# Margin comments: current through uniformly spread traps with unequal decay constants

**The line under comment.** A film fills $0<x<d$. Electrons enter traps from the left electrode and leave to the right one. A trap at $x$ has

$$c(x)=v\,e^{-2k_1x},\qquad e(x)=v\,e^{-2k_2(d-x)},$$

where $c$ is the capture rate of an empty trap and $e$ the emission rate of a full one. For a uniform volume density $N$ of traps and a thick film,

$$J=qNv\,\exp\!\left(-\frac{2k_1k_2d}{k_1+k_2}\right)\frac{\pi}{2(k_1+k_2)\,\sin\!\left(\dfrac{\pi k_2}{k_1+k_2}\right)} .$$

The two rates are equal at $x_c=k_2d/(k_1+k_2)$. The trap that carries the most current lies at

$$x_m=\frac{k_2d}{k_1+k_2}+\frac{\ln(k_2/k_1)}{2(k_1+k_2)} .$$

**On the symbols.** $q>0$ is the elementary charge and $J$ is the magnitude of the current density. The constants $k_1,k_2>0$ describe the decay of the wave function, so a rate, which goes as its square, decays with twice that constant. Abbreviate

$$\kappa=k_1+k_2,\qquad s=\frac{k_2}{\kappa},\qquad \Lambda=\frac{2k_1k_2d}{\kappa},$$

so that $0<s<1$ and $x_c=sd$. "Thick" means the limit of large $d$ at fixed $k_1$ and $k_2$: the ratio of $J$ to the current of the finite film tends to 1.

**On "enter from the left, leave to the right".** Let a trap have one electron state, coupled to the electrodes with rates $\Gamma_L$ and $\Gamma_R$. If the electrode states at its energy have occupations $f_L$ and $f_R$, the mean trap occupation $f$ obeys

$$\dot f=\Gamma_L(f_L-f)+\Gamma_R(f_R-f).$$

With $f_L=1$ and $f_R=0$ this becomes $\dot f=\Gamma_L(1-f)-\Gamma_Rf$. Return to the left is blocked by full states, and capture from the right lacks electrons. Hence $c=\Gamma_L$ and $e=\Gamma_R$. These occupations are premises of everything below.

## First derivation: stationary occupation and a contour integral

**Step 1, the current of one trap.** In the stationary state $c(1-f)=ef$, so

$$f=\frac{c}{c+e},\qquad r=ef=\frac{ce}{c+e}.$$

Here $r$ is the number of electrons that one trap passes per unit time. A layer of thickness $dx$ holds $N\,dx$ traps per unit area, and therefore

$$J_d=qN\int_0^d\frac{ce}{c+e}\,dx=qNv\int_0^d\frac{dx}{e^{2k_1x}+e^{2k_2(d-x)}} .$$

The subscript marks the finite film.

**Step 2, why the exponential comes out in front.** At $x_c=sd$ both exponents in the denominator equal $\Lambda$:

$$2k_1x_c=\frac{2k_1k_2d}{\kappa}=2k_2(d-x_c).$$

Measure position from this plane by $z=2\kappa(x-x_c)$. Since $k_1=\kappa(1-s)$ and $k_2=\kappa s$, the denominator is

$$e^{\Lambda}\left(e^{(1-s)z}+e^{-sz}\right)=e^{\Lambda}e^{-sz}(1+e^z).$$

With $dx=dz/(2\kappa)$,

$$J_d=\frac{qNv\,e^{-\Lambda}}{2\kappa}\int_{-2k_2d}^{2k_1d}g(z)\,dz,\qquad g(z)=\frac{e^{sz}}{1+e^z}.$$

**Step 3, why the limits may go to infinity.** For $z<0$ one has $g<e^{sz}$, and for $z>0$ one has $g<e^{-(1-s)z}$. The two missing tails therefore satisfy

$$0<\int_{-\infty}^{\infty}g\,dz-\int_{-2k_2d}^{2k_1d}g\,dz<\frac{e^{-2k_2^2d/\kappa}}{s}+\frac{e^{-2k_1^2d/\kappa}}{1-s}.$$

Both terms vanish as $d\to\infty$. The bound is small when $k_1^2d/\kappa$ and $k_2^2d/\kappa$ are both large, so the smaller decay constant sets the condition.

**Step 4, the integral.** Let $G=\int_{-\infty}^{\infty}g\,dz$. Integrate $g$ counterclockwise around the rectangle with corners $-R$, $R$, $R+2\pi i$ and $-R+2\pi i$.

- On the right side $|g|\le e^{sR}/(e^R-1)$, and on the left side $|g|\le e^{-sR}/(1-e^{-R})$. Both bounds vanish as $R\to\infty$ because $0<s<1$.
- On the top side $g(z+2\pi i)=e^{2\pi is}g(z)$, and the path runs backwards. The top contributes $-e^{2\pi is}G$.
- Inside, $1+e^z$ vanishes at $z=i\pi$, where its derivative is $-1$. The residue of $g$ is $-e^{i\pi s}$.

The residue theorem gives

$$(1-e^{2\pi is})\,G=-2\pi i\,e^{i\pi s}.$$

Division by $-e^{i\pi s}$ turns the bracket into $e^{i\pi s}-e^{-i\pi s}=2i\sin\pi s$, so

$$G=\frac{\pi}{\sin\pi s}.$$

Inserting $G$ in $J=qNve^{-\Lambda}G/(2\kappa)$ gives the stated current.

## Second derivation: waiting times and a series

**Step 1, the current of one trap, counted by cycles.** Start a clock when a trap becomes empty. It waits a mean time $1/c$ for an electron, then a mean time $1/e$ until that electron leaves. One electron has crossed and the cycle begins again. For independent, identically distributed cycles, the law of large numbers for renewals gives the long-time transfer rate as the inverse of the mean cycle time:

$$r=\frac{1}{1/c+1/e}=\frac{v}{e^{2k_1x}+e^{2k_2(d-x)}} .$$

No occupation had to be found.

**Step 2, splitting the film by the longer wait.** The two mean waits are equal at $x_c=k_2d/\kappa$, where each is $e^{\Lambda}/v$. To the left the wait for emission is longer, and to the right the wait for capture is longer. Let $y>0$ be the distance from the plane on either side. Then

$$r_{\rm left}=v e^{-\Lambda}\frac{e^{-2k_2y}}{1+e^{-2\kappa y}},\qquad r_{\rm right}=v e^{-\Lambda}\frac{e^{-2k_1y}}{1+e^{-2\kappa y}}.$$

The distances to the two film faces are $k_2d/\kappa$ and $k_1d/\kappa$. Both grow without bound in the thick limit, and both rates are integrable over $0<y<\infty$, so each half may be integrated to infinity.

**Step 3, integrating term by term.** With $w=e^{-2\kappa y}$,

$$\frac1{1+w}=\sum_{n=0}^{M-1}(-w)^n+\frac{(-w)^M}{1+w}.$$

At $y=0$ the infinite series does not converge, so the remainder needs its own bound. On the left its integral has a magnitude below

$$\int_0^\infty e^{-2k_2y-2\kappa My}\,dy=\frac1{2k_2+2\kappa M},$$

which vanishes as $M\to\infty$. The right side follows with $k_1$ in place of $k_2$. Hence

$$\frac{J}{qNve^{-\Lambda}}=\sum_{n=0}^{\infty}(-1)^n\left[\frac1{2k_2+2\kappa n}+\frac1{2k_1+2\kappa n}\right]
=\frac{S}{2\kappa},$$

$$S=\sum_{n=0}^{\infty}(-1)^n\left[\frac1{n+s}+\frac1{n+1-s}\right].$$

**Step 4, summing the series.** Expand $\cos s\theta$ on $-\pi\le\theta\le\pi$ in cosines. For $n\ge1$ the coefficient of $\cos n\theta$ is

$$a_n=\frac2\pi\int_0^\pi\cos s\theta\,\cos n\theta\,d\theta=\frac{\sin\pi s}{\pi}\,\frac{2(-1)^n s}{s^2-n^2},$$

and the constant term is $\sin(\pi s)/(\pi s)$. The periodic continuation is continuous and piecewise smooth, so the Fourier series converges to the function. At $\theta=0$ it reads

$$1=\frac{\sin\pi s}{\pi}\left[\frac1s+\sum_{n=1}^\infty(-1)^n\left(\frac1{s+n}+\frac1{s-n}\right)\right].$$

The terms $1/(s+n)$ together with $1/s$ form the first half of $S$. Setting $n=m+1$ in the others gives

$$\frac{(-1)^{m+1}}{s-m-1}=\frac{(-1)^m}{m+1-s},$$

which is the second half. Each half converges as an alternating series, so the separation is allowed. The bracket is $S$, hence $S=\pi/\sin\pi s$, and the stated current follows again.

## What each route assumes

**Shared premises.**

- The traps have uniform density, one electron state each, and no transfer between traps.
- Electrode states are full on the left and empty on the right at the energies used.
- Both rates have the prefactor $v$, and $k_1$, $k_2$ and $v$ do not depend on $x$ or on the charge in other traps.
- The film is thick in the sense of the tail bound.

**The first route alone** assumes that the mean occupation obeys a rate equation and has become stationary. Its mathematics uses the continuation of $g$ into the complex plane and the residue theorem.

**The second route alone** assumes independent, identically distributed cycles with the finite mean waits $1/c$ and $1/e$, observed for a long time. The waits need not be exponentially distributed, since their means alone enter $r$. Its mathematics stays on the real line and uses the convergence theorem for Fourier series.

## Comments on what the line implies

**On "the best traps".** Equal rates and largest current are different conditions. Differentiation gives

$$\frac{d\ln g}{dz}=s-\frac{e^z}{1+e^z}=0\quad\Longrightarrow\quad e^{z_m}=\frac{s}{1-s}=\frac{k_2}{k_1}.$$

The derivative falls with $z$, so this is a maximum, and $x_m=x_c+z_m/(2\kappa)$ is the position stated at the start. Because $e/c=e^z$, the occupation is $f=1/(1+e^z)$. It is one half at $x_c$ but $k_1/\kappa$ at $x_m$. The two planes coincide when $k_1=k_2$.

**On the mean position.** Weight each position by its current in the thick limit. Differentiating $G(s)$ under the integral brings down a factor $z$, and the exponential tails allow this for $0<s<1$. Thus

$$\langle z\rangle=\frac{d\ln G}{ds}=-\pi\cot\pi s,\qquad \langle x\rangle=x_c-\frac{\pi\cot\pi s}{2\kappa}.$$

For a model film of 5 nm with assumed constants $k_1=$ 4 nm$^{-1}$ and $k_2=$ 6 nm$^{-1}$, the rates are equal at 3.000 nm, the current per trap peaks at 3.020 nm, and the mean position is 3.051 nm.

**On "the slower step sets the current".** Replacing $ce/(c+e)$ by the smaller of $c$ and $e$ keeps just the $n=0$ terms of the series. This gives $1/[s(1-s)]$ in place of $\pi/\sin\pi s$. The replacement overestimates the current by the factor

$$\frac{\sin\pi s}{\pi s(1-s)},$$

which is $4/\pi$ for equal constants. The excess arises near $x_c$, where both waits count.

The smaller of the two rates rises to a sharp peak at $x_c$, where it is twice the full rate $ce/(c+e)$, and the two curves merge away from that plane. The full rate has a rounded maximum, slightly to the right at $x_m$. Both are plotted in units of $ve^{-\Lambda}$ against position in the part of the film around $x_c$, for $d=$ 5 nm, $k_1=$ 4 nm$^{-1}$ and $k_2=$ 6 nm$^{-1}$.

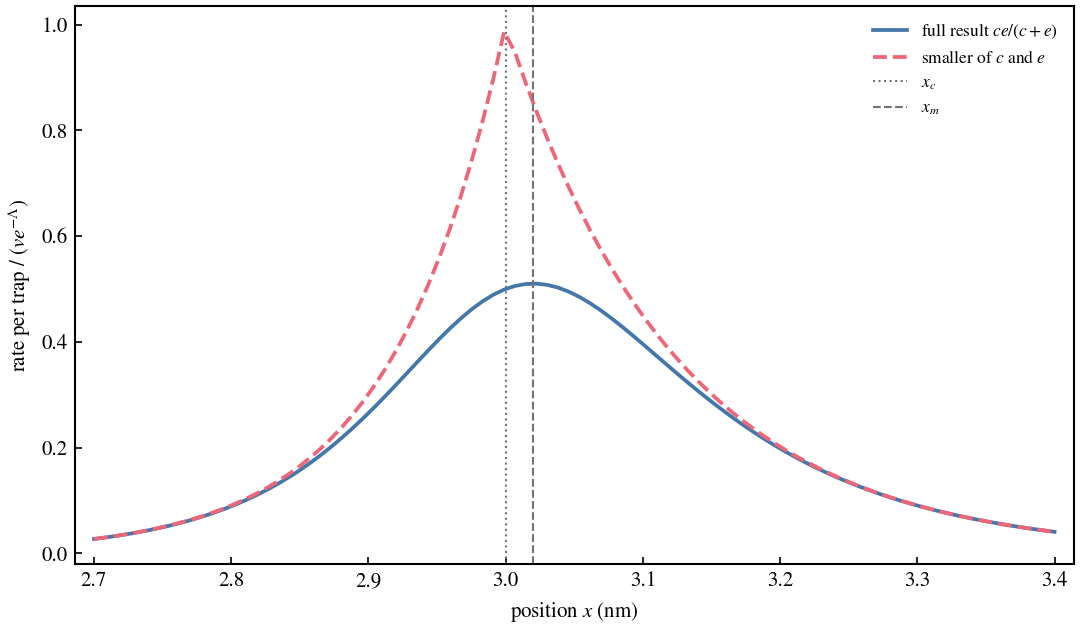

**On the common prefactor.** Let capture have the prefactor $v_1$ and emission $v_2$. The rates become equal at

$$x=x_c+\frac{\ln(v_1/v_2)}{2\kappa},$$

where each is $v_1^{\,s}v_2^{\,1-s}e^{-\Lambda}$. Measured from this new plane the integrand has its old form, so in the thick limit $v$ is replaced by $v_1^{\,s}v_2^{\,1-s}$.

## Comments on a model gate oxide of 5 nm

**On equal decay constants.** Take a rectangular barrier whose edge lies $\phi$ above the electron energy, with effective mass $m^*$. Elastic tunnelling keeps the energy, so both parts of the path have

$$k_1=k_2=k=\frac{\sqrt{2\phi m^*}}{\hbar}.$$

The model neglects the slope of the barrier under bias. With assumed values $\phi=$ 3 eV and $m^*=$ 0.5 electron masses, $k=$ 6.27 nm$^{-1}$ and $kd=$ 31.4.

**On the reduced formula.** Here $\kappa=k+k$, $s=1/2$ and $\Lambda=kd$, so

$$J=qNv\,e^{-kd}\,\frac{\pi}{4k}.$$

With an assumed density of participating traps $N=$ 10¹⁸ cm$^{-3}$ and an assumed prefactor $v=$ 10¹³ s$^{-1}$, the model gives $J=$ 4.76 × 10⁻¹⁰ A cm$^{-2}$.

**On the exponent.** A trap at the middle plane passes electrons at the rate $\tfrac12 ve^{-kd}$. A trap at either face passes them at the rate $v/(1+e^{2kd})$. For $kd\gg1$ the middle position thus halves the exponent. In the model, the mean cycle at the middle lasts 8.44 s.

**On "stationary".** The occupation approaches its final value as $e^{-(c+e)t}$. For equal constants

$$c+e=2ve^{-kd}\cosh[2k(x-d/2)],$$

which is smallest at the middle. The slowest relaxation time in the film is therefore $e^{kd}/(2v)$, here 2.11 s. The stationary formula requires a time well beyond it after the bias is applied.

**On "thick".** For equal constants the finite integral is elementary:

$$\int_{-2kd}^{2kd}\frac{dz}{2\cosh(z/2)}=\pi-4\arctan e^{-kd},\qquad \frac{J_d}{J}=1-\frac4\pi\arctan e^{-kd}.$$

In the model the missing fraction is 3.0 × 10⁻¹⁴. It reaches 1 % at a thickness of 0.772 nm.

**On the width of the active layer.** In the thick limit, a slab of width $b$ centred on the middle plane carries the fraction $1-(4/\pi)\arctan e^{-kb}$ of the current. This is one half when $e^{-kb}=\tan(\pi/8)=\sqrt2-1$, so

$$b=\frac{\ln(1+\sqrt2)}{k}.$$

For the model oxide this width is 0.140 nm. It does not depend on $d$, so thickening the film lowers the current per active trap and leaves the width of the active layer unchanged.